1. Start with the two black bars at 8 mT in (a), and compare their lengths. These are calculated spin levels of a phosphorus donor in silicon. Hyperfine coupling $A$ mixes the two curved levels, so they repel: the upper one moves towards its straight partner, the lower one away from its own.

2. The two pushes are equal and opposite, so what one spacing loses, the other gains. In (b), this makes the curves mirror images about the dashed line. At every field the two spacings therefore add up to $A$.

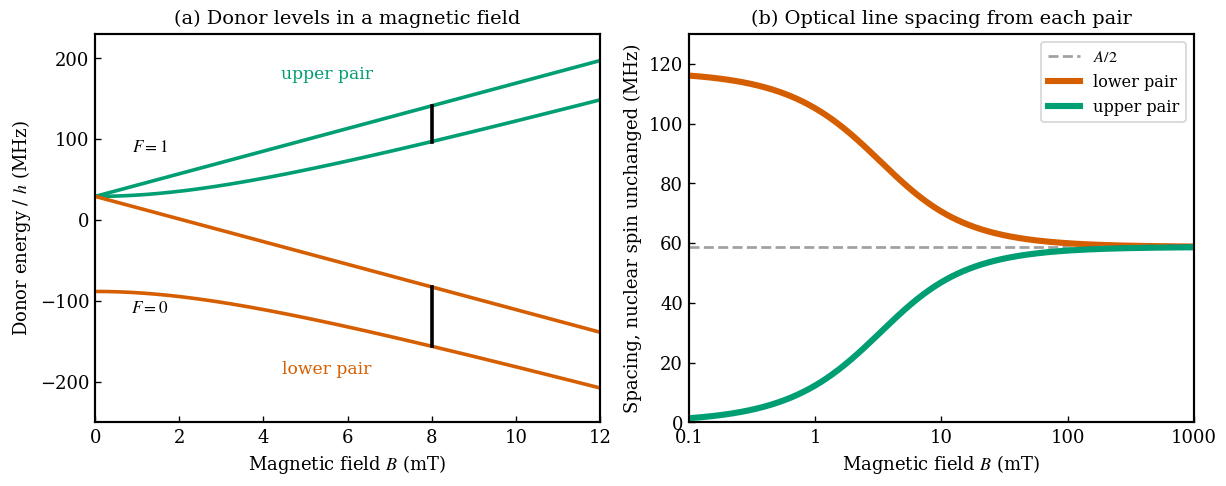

3. Near 3 mT, both curves in (b) are halfway from their zero-field values to the dashed line. There the electron's Zeeman splitting, 28 MHz per mT, is comparable with $A = 117.5$ MHz. Only the ratio $B/A$ decides how far the mixing has been undone.

4. So the plot also serves other donors with a spin-½ nucleus and the same electron Zeeman rate. Imagine one with $2A = 235$ MHz, in a field of 20 mT. Halve the field, read both curves at 10 mT, and double the readings. The lower pair should give about 140 MHz; your upper-pair value must supply the rest of 235 MHz.

5. These are optical spacings because the exciton's paired electrons add no hyperfine splitting; the hole's is neglected.